**Appendix. Quantum capacitance of a thin sheet with nonparabolic subbands**

**1. Result and conventions**

An electron sheet of thickness t has one occupied subband. All energies are measured from the bulk conduction band edge, which is E = 0. The subband bottom lies at E₁ > 0, and the Fermi level at E_F > E₁. Define

γ(E) = E(1 + αE), α > 0.

The in-plane wave vector k obeys

ħ²k²/(2m) = γ(E) − γ(E₁), (1)

where m is the in-plane mass at the bulk band edge. The degeneracy g counts spin and equivalent valleys, n is the electron number per area, D(E) is the density of states per area and energy, and q > 0 is the elementary charge. The quantum capacitance per area is

Cq = q² dn/dE_F, taken at fixed E₁.

With D₀ = gm/(2πħ²), the result is

D(E) = D₀(1 + 2αE) for E > E₁, (2)

Cq = q²D₀(1 + 2αE_F) at zero temperature. (3)

Writing E_F = E₁ + (E_F − E₁) splits the factor in (3) into

1 + 2αE₁ + 2α(E_F − E₁).

The second term comes from confinement and the third from filling. Both are positive. The energy in (3) is therefore the full Fermi energy above the bulk edge, and not the filling energy E_F − E₁ alone.

**2. First derivation: counting states**

Take a square of area A with periodic boundary conditions in the plane. The allowed wave vectors have density A/(4π²) in the k plane. Since γ(E) increases for E > 0, the states of the subband with energy below E fill a disc. Its radius k follows from (1):

k² = 2m[γ(E) − γ(E₁)]/ħ².

The disc has area πk². The number of states per area of sheet, with degeneracy g, is

N(E) = g πk²/(4π²) = gk²/(4π).

Inserting k² gives

N(E) = [gm/(2πħ²)] [γ(E) − γ(E₁)] = D₀[γ(E) − γ(E₁)]. (4)

The density of states is the derivative of this count. Since E₁ is a constant,

D(E) = dN/dE = D₀ dγ/dE = D₀(1 + 2αE),

which is (2). Below E₁ the subband has no states. At the subband bottom the density of states jumps from zero to D₀(1 + 2αE₁), so confinement has raised the step before any electron is added.

At zero temperature every state below E_F is filled and every state above it is empty. Hence n = N(E_F), and

Cq = q² dN/dE at E = E_F, which equals q²D₀(1 + 2αE_F).

This is (3).

**3. Second derivation: force balance in the electron gas**

This route finds the change of n from mechanical equilibrium. It uses the electron velocity and makes no use of D(E).

*Velocity.* Differentiate (1) with respect to k:

ħ²k/m = (1 + 2αE) dE/dk.

The group velocity v = (1/ħ) dE/dk is therefore

v = ħk/[m(1 + 2αE)]. (5)

At a given k, a larger E means a slower electron.

*Force balance.* Let a potential energy U(x) vary slowly along the sheet and shift the whole subband rigidly. In equilibrium the occupation f depends on position and wave vector through E(k) + U(x) alone, so it satisfies the stationary equation

v_x ∂f/∂x − (1/ħ)(dU/dx) ∂f/∂k_x = 0.

Multiply by għk_x/(4π²) and integrate over the k plane. The first term becomes dP/dx, where

P = [g/(4π²)] ∫ ħk_x v_x f d²k

is the momentum flux, or pressure, of the two-dimensional gas. In the second term, integration by parts gives

∫ k_x (∂f/∂k_x) d²k = −∫ f d²k,

because f vanishes at large k. With n = [g/(4π²)] ∫ f d²k, the balance is

dP/dx = −n dU/dx. (6)

*Pressure of a filled disc.* At zero temperature f = 1 inside a circle of local radius k_F and f = 0 outside. The velocity is parallel to k, and the angular mean of cos²θ is 1/2. Hence

P = [g/(4π)] ∫ ħk²v dk, from k = 0 to k_F,

n = gk_F²/(4π).

A small change of k_F changes these by

dP = [g/(4π)] ħk_F²v_F dk_F = nħv_F dk_F,

dn = [g/(2π)] k_F dk_F.

Equation (6) then gives ħv_F dk_F = −dU, and so

dn/dU = −gk_F/(2πħv_F).

*Capacitance.* The electrochemical potential E_F + U is the same everywhere in equilibrium, so dE_F = −dU. It follows that

Cq = −q² dn/dU = q² gk_F/(2πħv_F). (7)

Insert (5) at the Fermi circle, where E = E_F:

Cq = q² [gm/(2πħ²)] (1 + 2αE_F) = q²D₀(1 + 2αE_F).

This is (3) again. In this picture the capacitance rises because the Fermi electrons are slower than a parabolic band would make them at the same k_F. A given potential step must then be balanced by a larger change of density.

*Integrated form.* Since dP = n dE_F, the pressure follows by integration from the empty subband. With Y = E_F − E₁, the density is n = D₀[(1 + 2αE₁)Y + αY²], and

P = D₀[(1 + 2αE₁)Y²/2 + αY³/3]. (8)

**4. The same result at fixed electron density**

The identity (1 + 2αE)² = 1 + 4αγ(E) removes the Fermi energy from (3). Equation (4) gives γ(E_F) = γ(E₁) + n/D₀, so

Cq = q²D₀ √[1 + 4αγ(E₁) + 4αn/D₀]. (9)

Confinement and filling enter under the root as a sum. At fixed n, a larger E₁ raises Cq. At fixed E₁, a larger n raises it.

The thickness enters through E₁. Let the bulk dispersion be γ(E) = ħ²k²/(2m) + ħ²k_z²/(2m_z), and let hard walls make the envelope vanish at z = 0 and z = t. The envelope sin(jπz/t) has k_z² = (jπ/t)², so the subband bottoms obey

γ(E_j) = j²π²ħ²/(2m_z t²), j = 1, 2, …

E_j = {√[1 + 4αγ(E_j)] − 1}/(2α). (10)

Thus γ(E₁) varies as 1/t², and thinning the sheet raises Cq at fixed n.

**5. Model of a 3 nm silicon channel**

The sheet is a model with these assumed parameters: in-plane mass 0.2 mₑ, confinement mass 0.9 mₑ, valley degeneracy 2, and α = 0.5 eV⁻¹. Here mₑ is the free-electron mass. With two spin states, g = 4. The numbers below belong to this model.

Equation (10) gives γ(E₁) = 46.4 meV and E₁ = 45.4 meV. The parabolic reference is

D₀ = 1.67 × 10¹⁴ eV⁻¹ cm⁻²,

q²D₀ = 0.268 F/m².

For three electron densities at zero temperature, (9) gives:

- n = 5.0 × 10¹² cm⁻²: E_F = 73.6 meV, Cq = 0.287 F/m².
- n = 1.0 × 10¹³ cm⁻²: E_F = 101 meV, Cq = 0.295 F/m².
- n = 1.5 × 10¹³ cm⁻²: E_F = 128 meV, Cq = 0.302 F/m².

The second subband of the model starts at E₂ = 171 meV. It lies above all three Fermi levels, so one subband is occupied throughout.

Cq from (9) is plotted against n at zero temperature for sheet thicknesses of 2, 2.5 and 3 nm, with the masses, g and α of the model held fixed. Each curve starts above the parabolic value q²D₀ because of confinement and rises further as the subband fills. At every density shown, the thinner sheet has the larger Cq.

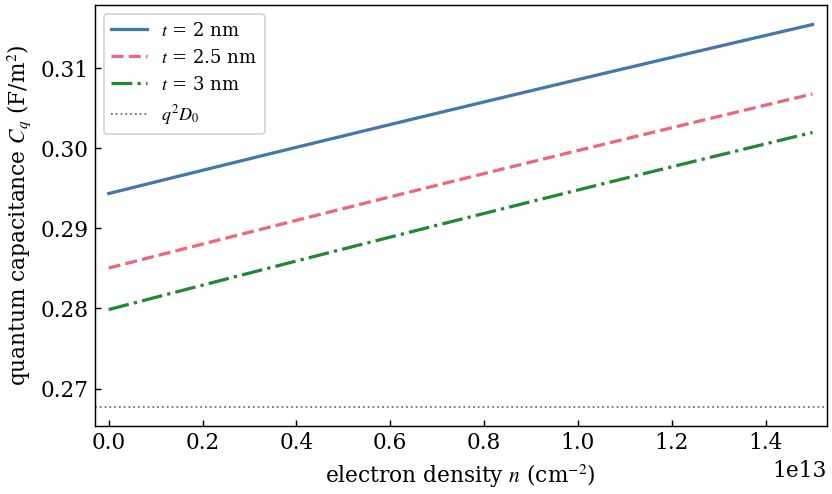

At the middle density, the factor 1 + 2αE_F is 1.101. Its confinement part 2αE₁ is 0.0454, and its filling part 2α(E_F − E₁) is 0.0558. Nonparabolicity raises Cq by 10.1 percent above q²D₀.

The gate terminal registers a smaller relative change. Let an insulator with capacitance C_ins per area separate the gate from a charge sheet at a fixed plane, with no other charge present. The gate voltage V then obeys

qV = E_F + q²n/C_ins + constant.

Differentiating with respect to n, and using C = q dn/dV, gives

1/C = 1/C_ins + 1/Cq.

Hence d ln C/d ln Cq = C/Cq = C_ins/(C_ins + Cq), which is below 1. With an assumed C_ins of 0.03 F/m², the total capacitance is 0.0272 F/m² at the middle density. Replacing Cq by q²D₀ would give 0.0270 F/m². The increase of 10.1 percent in Cq thus becomes an increase of 0.934 percent in C.

**6. What each route assumes**

*Shared premises.* Both routes take (1) as given, with α > 0, equivalent valleys and one occupied subband. Both use the density 1/(4π²) of wave vectors per sheet area, and both assign a sharp Fermi circle to zero temperature. Both also hold E₁ fixed while n changes.

The last premise can be relaxed. If the charge alters the confining potential so that E₁ depends on n, differentiating n = D₀[γ(E_F) − γ(E₁)] gives

dn/dE_F = D₀(1 + 2αE_F)/[1 + D₀(1 + 2αE₁) dE₁/dn]. (11)

When E₁ rises with n, this derivative is smaller than D(E_F). The density of states at the given E₁ and E_F is still (2).

*Counting route.* This route needs the area enclosed by a constant-energy curve, and it needs γ(E) to increase with E. It needs neither a velocity nor a force. Circular symmetry can be dropped: if the left side of (1) is ħ²k_x²/(2m_x) + ħ²k_y²/(2m_y), the curve is an ellipse of area 2π√(m_x m_y)[γ(E) − γ(E₁)]/ħ². Equations (2) and (3) then hold with m = √(m_x m_y) in D₀.

Zero temperature enters this route at the step n = N(E_F). At temperature T, n is the integral of D(E) times the Fermi function. With η = (E_F − E₁)/(k_BT), differentiation and one integration by parts give the contribution of the first subband:

Cq = q²D₀{(1 + 2αE₁)/(1 + e^(−η)) + 2αk_BT ln(1 + e^η)}. (12)

For T → 0 at E_F > E₁, the first term tends to 1 + 2αE₁ and the second to 2α(E_F − E₁), which restores (3). For the model at 300 K, with E_F kept at 101 meV, the brace equals 0.996. This is below the zero-temperature factor 1.10.

*Force-balance route.* This route needs a group velocity and a potential that varies slowly enough for a local occupation f(x, k). The potential must shift the subband without changing E₁ or m. As written, the route also uses circular symmetry, which makes v parallel to k and fixes the angular mean at 1/2. It needs no density of states.

*Where the routes meet.* Equation (7) contains k_F/v_F, while the counting route contains dN/dE. The relation dE = ħv dk turns one into the other. The factor 1 + 2αE_F appears in the first route as the slope of γ(E), and in the second as the reduction of the Fermi velocity at fixed k_F.